# Appendix: Width and energy of a Bloch wall in a cobalt-like uniaxial ferromagnet

## Problem

Two antiparallel magnetic domains fill an unbounded ferromagnet modelled on bulk hcp cobalt at room temperature, $T=$ 293 K. The hexagonal axis is the easy axis $z$. The wall between the domains is flat and contains the easy axis; its normal is $x$. The magnetization is $\mathbf M=M_s\mathbf m$ with $|\mathbf m|=1$, and $\mathbf m$ depends on $x$ alone. It points along $+z$ for $x\to-\infty$ and along $-z$ for $x\to+\infty$. No external field is applied, and the field inside the domains vanishes far from the wall.

The energy density consists of three terms:

- exchange, $A\,|d\mathbf m/dx|^2$;
- uniaxial anisotropy, $K(1-m_z^2)$ with $K>0$;
- the magnetostatic energy of the field that the wall itself produces.

With this convention a uniformly magnetized domain has zero energy density. The data are:

- exchange stiffness $A=$ 3 × 10⁻¹¹ J/m, an assumed parameter of the model at the temperature $T$;
- anisotropy constant $K=$ 5 × 10⁵ J/m³, likewise assumed;
- volume per atom $v=$ 11 Å³, likewise assumed;
- magnetic moment per atom $\mu=$ 1.57 $\mu_B$, the compiled spin moment of hcp Co (Fu 2018). The compilation states no temperature; the model assumes this value as the total moment at $T$.

Find:

1. the profile of lowest energy, and the proof that it is static;
2. its width parameter, and the distances over which the magnetization turns;
3. the wall energy per area, and the energy of a square wall patch of side $s=$ 10 nm in units of $k_BT$;
4. the energy per area if the magnetization is instead made to turn through the wall normal (a Néel wall);
5. an upper bound on the wall energy from a linear rotation, as a check of part 3.

## Solution

### 1. Profile of lowest energy

**Energy in terms of angles.** Let $\theta$ be the angle from the easy axis and $\varphi$ the azimuth measured from the wall normal:

$$
\mathbf m=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta).
$$

Differentiating the three components and adding their squares gives

$$
\left|\frac{d\mathbf m}{dx}\right|^2=\theta'^2+\sin^2\theta\,\varphi'^2 ,
$$

where a prime denotes $d/dx$. The anisotropy term is $K\sin^2\theta$.

The magnetostatic term follows from Maxwell's equations without currents. Since all fields depend on $x$ alone, $\nabla\times\mathbf H=0$ makes $H_y$ and $H_z$ constant, and both vanish because they vanish in the domains. The condition $\nabla\cdot\mathbf B=0$ makes $H_x+M_x$ constant. This constant is zero, because $H_x$ and $M_x$ both vanish far from the wall. Hence $H_x=-M_x$, and the magnetostatic energy density is

$$
-\frac{\mu_0}{2}\,\mathbf M\cdot\mathbf H=\frac{\mu_0M_s^2}{2}\,m_x^2
=K_d\sin^2\theta\cos^2\varphi,
\qquad K_d=\frac{\mu_0M_s^2}{2}.
$$

The wall energy per area is therefore

$$
\sigma[\theta,\varphi]=\int_{-\infty}^{\infty}\left[A\left(\theta'^2+\sin^2\theta\,\varphi'^2\right)+\left(K+K_d\cos^2\varphi\right)\sin^2\theta\right]dx ,
$$

with $\theta\to0$ for $x\to-\infty$ and $\theta\to\pi$ for $x\to+\infty$. The competing profiles are those with continuous, piecewise differentiable $\theta$ and $\varphi$.

**Lower bound.** The terms with $\varphi'^2$ and $K_d$ are nonnegative. Dropping them and completing a square gives

$$
\sigma\ge\int_{-\infty}^{\infty}\left(A\theta'^2+K\sin^2\theta\right)dx
=\int_{-\infty}^{\infty}\left(\sqrt A\,\theta'-\sqrt K\sin\theta\right)^2dx
+2\sqrt{AK}\int_{-\infty}^{\infty}\sin\theta\,\theta'\,dx .
$$

The last integrand is the derivative of $-\cos\theta$. Its integral depends on the end values alone:

$$
2\sqrt{AK}\,\bigl[-\cos\theta\bigr]_{\theta=0}^{\theta=\pi}=4\sqrt{AK}.
$$

Since the square is nonnegative, every competing profile obeys $\sigma\ge4\sqrt{AK}$.

**Profile that reaches the bound.** Equality requires that each dropped term vanish. The magnetostatic term vanishes for $\cos\varphi=0$, so $\varphi=\pi/2$ or $\varphi=-\pi/2$ throughout the wall. The magnetization then turns in the plane of the wall, which defines a Bloch wall. The two azimuths are the two senses of rotation, and they have equal energy. The exchange term in $\varphi'$ vanishes too, because $\varphi$ is constant.

The square vanishes when

$$
\theta'=\frac{\sin\theta}{\Delta},\qquad \Delta=\sqrt{\frac AK}.
$$

Separating the variables and using $\int d\theta/\sin\theta=\ln\tan(\theta/2)$ gives

$$
\ln\tan\frac\theta2=\frac{x-x_0}{\Delta}.
$$

The constant $x_0$ is the position of the wall centre, where $\theta=\pi/2$. It does not enter the energy, since the medium is uniform. With the origin at the centre, $x_0=0$ and

$$
\boxed{\theta(x)=2\arctan\left(e^{x/\Delta}\right)}
$$

For $x\to-\infty$ the exponential tends to zero and $\theta\to0$. For $x\to+\infty$ it grows without bound and $\theta\to\pi$. Both boundary conditions are met.

**Static balance.** A static profile makes the energy stationary. The Euler–Lagrange equations of $\sigma[\theta,\varphi]$ are

$$
A\theta''=\frac12\left(A\varphi'^2+K+K_d\cos^2\varphi\right)\sin2\theta,
$$

$$
\frac{d}{dx}\left(A\sin^2\theta\,\varphi'\right)=-\frac{K_d}{2}\sin^2\theta\,\sin2\varphi .
$$

For $\varphi=\pm\pi/2$ both sides of the second equation vanish, and the first becomes $A\theta''=(K/2)\sin2\theta$. Differentiating $\theta'=\sin\theta/\Delta$ gives

$$
\theta''=\frac{\cos\theta\,\theta'}{\Delta}=\frac{\sin\theta\cos\theta}{\Delta^2}=\frac KA\,\frac{\sin2\theta}{2} ,
$$

which satisfies it. The profile of lowest energy is static.

### 2. Width of the wall

**Width parameter.** The ratio of the two constants has the unit (J/m)/(J/m³) = m². Its value is

$A/K=$ (3 × 10⁻¹¹ J/m)/(5 × 10⁵ J/m³) = 60 nm²,

and its square root is

$\Delta=$ 7.75 nm.

**Magnetization components.** With $t=\tan(\theta/2)=e^{x/\Delta}$, the half-angle formulas give

$$
\sin\theta=\frac{2t}{1+t^2}=\frac{1}{\cosh(x/\Delta)},\qquad
\cos\theta=\frac{1-t^2}{1+t^2}=-\tanh\frac{x}{\Delta}.
$$

For $\varphi=\pi/2$ the components are thus $m_x=0$, $m_y=1/\cosh(x/\Delta)$ and $m_z=-\tanh(x/\Delta)$. The opposite sense of rotation reverses $m_y$.

| $x/\Delta$ | $x$ (nm) | $\theta$ (degrees) | $m_y$ | $m_z$ |
|---|---|---|---|---|
| 1/2 | 3.87 | 118 | 0.887 | −0.462 |
| 1 | 7.75 | 140 | 0.648 | −0.762 |
| 2 | 15.5 | 165 | 0.266 | −0.964 |
| 3 | 23.2 | 174 | 0.0993 | −0.995 |

The other half of the wall follows from $\theta(-x)=\pi-\theta(x)$: there $m_y$ is the same and $m_z$ has the opposite sign.

**Two distances.** The profile approaches the domains exponentially, so a full width needs a definition. The first definition uses the tangent at the centre. Its slope is $\theta'(0)=1/\Delta$, and it runs from $\theta=0$ to $\theta=\pi$ over the distance

$\pi\Delta=$ 24.3 nm.

The second definition is the distance over which the magnetization makes the middle half of its turn, from $\theta=\pi/4$ to $\theta=3\pi/4$. The upper angle is reached at $x=\Delta\ln\tan(3\pi/8)=\Delta\ln(1+\sqrt2)$, and the lower one at the mirror position. The distance is

$2\Delta\ln(1+\sqrt2)=$ 13.7 nm.

The plot below shows $\theta(x)$ for $A=$ 3 × 10⁻¹¹ J/m and $K=$ 5 × 10⁵ J/m³, together with the tangent at the centre, which is continued at the constant domain angles once it reaches them. The vertical lines enclose the middle half of the turn, where the profile stays close to the tangent. At the ends of the tangent width the profile has not yet reached the domain angles, which it approaches in gradual tails.

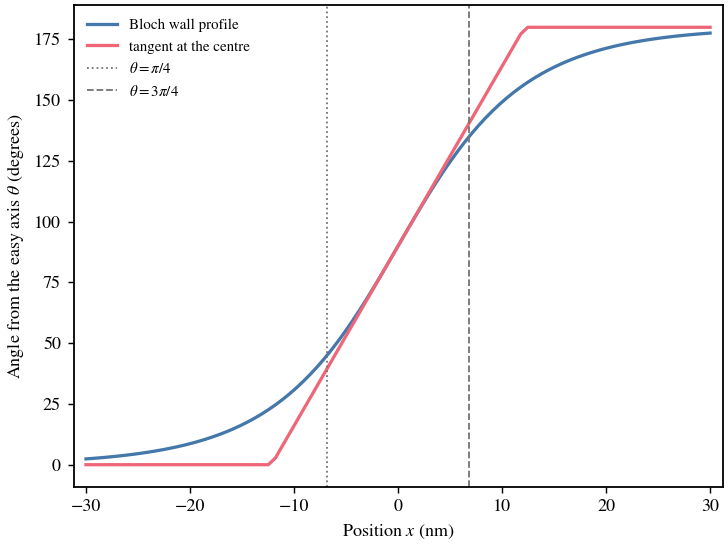

**Turn on the atomic scale.** Since $\theta'=1/[\Delta\cosh(x/\Delta)]\le1/\Delta$, the mean value theorem limits the turn over any distance $d$ to at most $d/\Delta$. For $d=v^{1/3}=$ 0.222 nm this limit is 0.0287 rad, or 1.65 degrees.

### 3. Energy of the wall

**Energy per area.** The profile turns the lower bound of part 1 into an equality:

$$
\boxed{\sigma=4\sqrt{AK}}
$$

Direct integration gives the same value and shows where the energy sits. Because $A\theta'^2=K\sin^2\theta$ at each point, exchange and anisotropy contribute equally. With $K=\sqrt{AK}/\Delta$ the total energy density is

$$
A\theta'^2+K\sin^2\theta=\frac{2\sqrt{AK}}{\Delta\cosh^2(x/\Delta)} .
$$

The energy per area between $-\ell$ and $\ell$ is therefore

$$
\int_{-\ell}^{\ell}\frac{2\sqrt{AK}}{\Delta\cosh^2(x/\Delta)}\,dx
=4\sqrt{AK}\,\tanh\frac{\ell}{\Delta},
$$

and the limit $\ell\to\infty$ is $4\sqrt{AK}$. The fraction of the energy within $|x|<\ell$ is $\tanh(\ell/\Delta)$. For the tangent width, $\ell=\pi\Delta/2$, this fraction is 0.917.

**Numerical value.** The square root of the product $AK$ has the unit J/m², an energy per area. The data give

$\sqrt{AK}=$ 0.00387 J/m² and $\sigma=$ 0.0155 J/m².

Exchange and anisotropy each supply half of it, 0.00775 J/m².

**Patch of the wall.** A square patch of side $s$ has the area $s^2=$ 100 nm². Its energy is

$\sigma s^2=$ 1.55 × 10⁻¹⁸ J = 9.67 eV.

The thermal energy at 293 K is $k_BT=$ 4.05 × 10⁻²¹ J. The ratio is

$\sigma s^2/(k_BT)=$ 383.

This ratio compares the static energy of the patch with $k_BT$. It is not an activation barrier, because no path that creates or removes the wall has been specified.

### 4. Turning through the wall normal

**Formula at fixed azimuth.** Let $\varphi$ be held at a constant value. The energy then has the form used in the lower bound, with $K$ replaced by $K+K_d\cos^2\varphi$. Completing the square in the same way gives the lowest energy at that azimuth and its width parameter:

$$
\sigma(\varphi)=4\sqrt{A\left(K+K_d\cos^2\varphi\right)},\qquad
\Delta(\varphi)=\sqrt{\frac{A}{K+K_d\cos^2\varphi}} .
$$

The energy is smallest at $\varphi=\pm\pi/2$, the Bloch wall, and largest at $\varphi=0$ or $\pi$, the Néel wall. At both kinds of azimuth $\sin2\varphi=0$, so the second Euler–Lagrange equation holds and both walls are stationary. The Néel wall is not a minimum, since a uniform change of $\varphi$ lowers its energy.

**Magnetostatic constant.** The saturation magnetization is the moment per atom divided by the volume per atom:

$M_s=\mu/v=$ (1.57 $\mu_B$)/(11 Å³) = 1.32 × 10⁶ A/m.

It gives

$K_d=\mu_0M_s^2/2=$ 1.10 × 10⁶ J/m³,

which is larger than $K$ by the factor 2.20.

**Néel wall of the model.** With $K+K_d=$ 1.60 × 10⁶ J/m³, the width parameter and the energy per area are

$\Delta_N=$ 4.33 nm and $\sigma_N=$ 0.0277 J/m².

The ratio of the energies is

$\sigma_N/\sigma=\sqrt{1+K_d/K}=$ 1.79.

The Néel wall is narrower than the Bloch wall by the same factor. The difference $\sigma_N-\sigma=$ 0.0122 J/m² is the energy per area needed to take the wall from one sense of rotation to the other with a uniform azimuth, when $\theta(x)$ adjusts to the lowest energy at each $\varphi$.

### 5. Check with a linear rotation

Let the magnetization turn in the wall plane at a constant rate over a width $w$, with $\theta=\pi y/w$ for $0<y<w$, and let it be uniform outside. Here $y$ is measured along the wall normal from the start of the turn. The exchange term is $A(\pi/w)^2w$. The mean of $\sin^2\theta$ over the turn is $1/2$, so the energy per area is

$$
\sigma_{\rm lin}(w)=\frac{A\pi^2}{w}+\frac{Kw}{2}.
$$

Setting its derivative to zero gives

$$
-\frac{A\pi^2}{w^2}+\frac K2=0,\qquad w=\sqrt2\,\pi\sqrt{\frac AK}=\sqrt2\,\pi\Delta .
$$

The second derivative, $2\pi^2\!\cdot\!A/w^3$, is positive, so this is the minimum. Its energy is

$$
\sigma_{\rm lin}=\sqrt2\,\pi\sqrt{AK}.
$$

The data give $w=$ 34.4 nm and $\sigma_{\rm lin}=$ 0.0172 J/m². This lies above $\sigma$ by the factor $\sqrt2\,\pi/4=$ 1.11, as the lower bound of part 1 requires.

## Results and their dependence on the assumed data

| Quantity | Formula | Value in the model |
|---|---|---|
| Width parameter | $\Delta=\sqrt{A/K}$ | 7.75 nm |
| Tangent width | $\pi\Delta$ | 24.3 nm |
| Bloch wall energy per area | $\sigma=4\sqrt{AK}$ | 0.0155 J/m² |
| Néel wall energy per area | $\sigma_N=4\sqrt{A(K+K_d)}$ | 0.0277 J/m² |

The values belong to the model, since $A$, $K$ and $v$ are assumed. Small changes of $A$ and $K$ carry over to the Bloch wall as

$$
\frac{d\Delta}{\Delta}=\frac12\left(\frac{dA}{A}-\frac{dK}{K}\right),\qquad
\frac{d\sigma}{\sigma}=\frac12\left(\frac{dA}{A}+\frac{dK}{K}\right).
$$

Doubling $A$ at fixed $K$ raises both $\Delta$ and $\sigma$ by the factor $\sqrt2$. Doubling $K$ at fixed $A$ raises $\sigma$ by $\sqrt2$ and lowers $\Delta$ by the same factor. Conversely, a known pair $\Delta,\sigma$ fixes both constants of the model:

$$
A=\frac{\sigma\Delta}{4},\qquad K=\frac{\sigma}{4\Delta}.
$$